Diamond removal by a hot manganese plate: a wrong rate and its repair

1. The model

A flat diamond film is pressed against a hot manganese plate that dissolves carbon. After each interval τ the plate is exchanged, without delay, for a carbon-free one. We want the mean removal rate R, the thickness of diamond lost per cycle divided by τ. The attempt in section 2 is wrong: try to find its faulty line before section 4 names it.

Let x run from the contact face, x = 0, to the back of the plate, x = L. Let C(x,t) be the mass of carbon per unit volume of plate at time t after contact. The premises are:

• The plate keeps its thickness and stays in full contact with the receding diamond.
• Carbon moves along x with flux J = −D ∂C/∂x, where the diffusivity D is constant, and it forms no second phase.
• Dissolution holds the contact face at a fixed carbon density C_s, so diffusion limits the removal.
• No carbon crosses the back face.
• All carbon lost by the film enters the plate, and the film outlasts the process.

Conservation of carbon and these premises give

∂C/∂t = D ∂²C/∂x²,   (1)
C(x,0) = 0 and C(0,t) = C_s,   (2)
∂C/∂x = 0 at x = L.   (3)

If a plate takes up a mass M per unit area in one cycle, diamond of density ρ_d loses a thickness M/ρ_d, so

R = M/(ρ_d τ).   (4)

Take L = 100 μm and τ = 3600 s. Assume the round model values D = 10⁻¹¹ m²/s, C_s = 70 kg/m³ and ρ_d = 3500 kg/m³. All numerical results below belong to this model of the manganese plate and the film.

2. The wrong attempt

The complementary error function gives a solution of (1) and (2), so the attempt takes, throughout the plate and the cycle,

C = C_s erfc[x/(2√(Dt))].   (W1)

Predict: how does the flux into the plate depend on time?

The profile widens as √t, so its slope at the contact falls as 1/√t. Differentiating gives

J(0,t) = C_s √(D/(πt)).   (W2)

Integrate from 0 to τ and use (4), marking these semi-infinite results with ∞:

M∞ = 2C_s √(Dτ/π),   (W3)
R∞ = 2(C_s/ρ_d) √(D/(πτ)).   (W4)

The wrong answer is a rate of 1.19 nm/s, or 4.28 μm of diamond per cycle.

3. The symptom

Predict: what is the most diamond that one plate can hold, however long you wait?

By the maximum principle for (1) to (3), C cannot exceed C_s. Hence M ≤ C_s L, and one plate removes at most

(C_s/ρ_d)L = 2 μm.

The attempt has removed more than this. To see when that happens, define the dimensionless cycle time

θ = Dτ/L²,

which here is 3.6. The attempt's mean carbon density in the plate, divided by C_s, is

M∞/(C_s L) = 2√(θ/π).   (5)

This equals 2.14 in our case. It exceeds 1 whenever θ > π/4, that is, for τ > 785 s. A mean density above the density at the source is the symptom.

4. The faulty line

Predict: which of the conditions (1) to (3) was never used?

It is (3). Lines (W2) to (W4) follow correctly from (W1), but (W1) keeps the semi-infinite solution after carbon has reached the back of the plate. At x = L that profile carries the flux

J(L,t) = C_s √(D/(πt)) exp(−L²/(4Dt)),

where (3) demands zero. At the end of the cycle this is 93.3% of the entering flux. The attempt stores carbon in metal that does not exist.

Predict: is it enough to integrate (W1) from 0 to L and discard the rest?

That gives 1.71 μm per cycle, but the profile still violates (3). It lets carbon escape through a face that should retain it. The profile itself has to change.

5. The mended derivation

Work with the deficit u = C_s − C. It obeys (1), starts at C_s, vanishes at x = 0 and has zero slope at x = L.

Predict: which sine waves fit both faces?

Those with an odd number of quarter wavelengths across the plate fit: sin(kₙx), with kₙ = (2n+1)π/(2L) and n = 0, 1, 2, … By (1), each decays as exp(−Dkₙ²t). They are orthogonal on the plate, each with squared integral L/2, so the initial deficit has the coefficients

(2/L) ∫₀ᴸ C_s sin(kₙx) dx = 4C_s/((2n+1)π).

With Σ running over n ≥ 0,

C/C_s = 1 − Σ [4/((2n+1)π)] sin(kₙx) exp(−Dkₙ²t).   (6)

Each sine integrates across the plate to 1/kₙ. The filled fraction f = M/(C_s L) at t = τ is therefore

f(θ) = 1 − (8/π²) Σ exp[−(2n+1)²π²θ/4]/(2n+1)²,   (7)

and (4) gives the mended rate

R = (C_s/ρ_d)(L/τ) f(θ).   (8)

Predict: does D still matter when the cycle is very long?

As θ grows, every exponential in (7) dies away and R approaches (C_s/ρ_d)L/τ. Each plate leaves full, so the limiting rate is independent of D and falls as 1/τ, whereas (W4) falls as 1/√τ.

6. Recovering the thick plate

Predict: does the closed back face raise or lower the flux at the contact?

To find the sign, write the solution as a sum of reflected profiles, with w = 2√(Dt):

C/C_s = Σ (−1)ⁿ {erfc[(2nL + x)/w] + erfc[(2(n+1)L − x)/w]}.

Each term obeys (1) and starts at zero inside the plate. Each pair has zero slope at x = L, and at x = 0 the sum telescopes to 1. By uniqueness this is the same solution as (6). Differentiating at x = 0, with q = exp(−L²/(Dt)), gives

J(0,t) = C_s √(D/(πt)) [1 − 2q + 2q⁴ − 2q⁹ + …].

The terms after the 1 alternate and shrink, so the bracket lies between 1 − 2q and 1. The back face lowers the flux. Since q ≤ exp(−1/θ) throughout the cycle, integration over time yields

0 < 1 − R/R∞ < 2 exp(−1/θ).   (9)

Thus R = 2(C_s/ρ_d)√(D/(πτ)) is the correct limit for a thick plate, meaning L² ≫ Dτ. At finite thickness it overestimates the rate.

7. The size of the error

Dividing (5) by (7) gives the error factor

R∞/R = 2√(θ/π)/f(θ).

For our plate f = 0.9999. The mended rate is 0.555 nm/s, or 2.00 μm per cycle. The wrong answer is too large by a factor of 2.14, an excess of 2.28 μm in every cycle. The truncated integral of section 4 errs the other way, by 15%.

Predict: if an answer passes the capacity check of section 3, must it be right?

Compare shorter cycles on the same plate:

τ (s);  θ;  R∞ (nm/s);  R (nm/s);  R∞/R
120;  0.12;  6.51;  6.51;  1.000
300;  0.30;  4.12;  4.09;  1.008
600;  0.60;  2.91;  2.72;  1.072
1200;  1.20;  2.06;  1.60;  1.290
3600;  3.60;  1.19;  0.555;  2.141

At τ = 600 s we have θ < π/4, so the check is passed, yet (W4) is already 7.2% too high. Passing the check is necessary but not sufficient.

The cycle time τ is varied in the figure, which compares R, R∞ and the capacity limit (C_s/ρ_d)L/τ on logarithmic axes for the 100 μm plate, with D, C_s and ρ_d held at their model values. The mended rate follows R∞, falling as 1/√τ, for short cycles and bends over to the capacity limit, falling as 1/τ, for long ones. The wrong rate crosses that limit at τ = 785 s, where θ = π/4, but R has already dropped visibly below both lines by then.

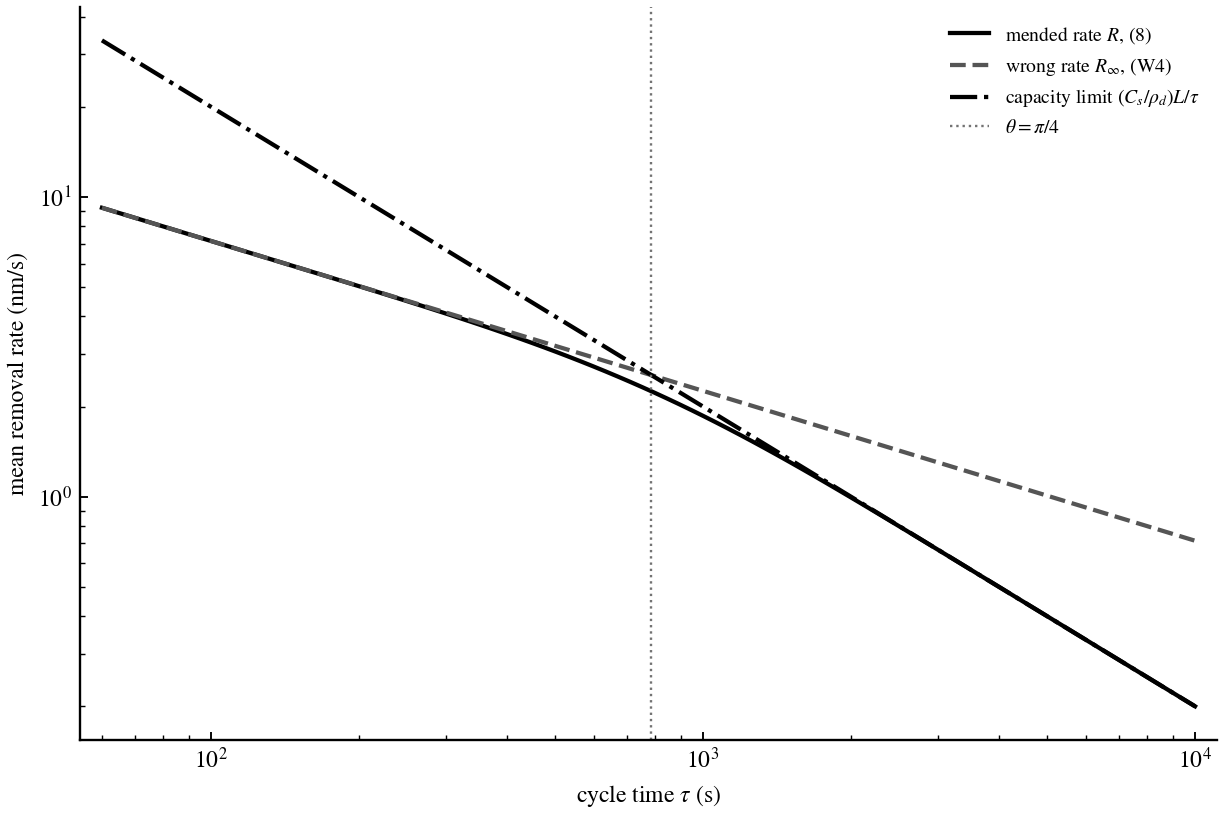

Predict: how would you change the process so that R falls short of (W4) by less than 1%?

For a fractional tolerance ε, inequality (9) shows that θ ≤ 1/ln(2/ε) is sufficient, here θ ≤ 0.189. Either renew the 100 μm plate at intervals of 189 s or less, or keep the 3600 s cycle and use a plate at least 437 μm thick.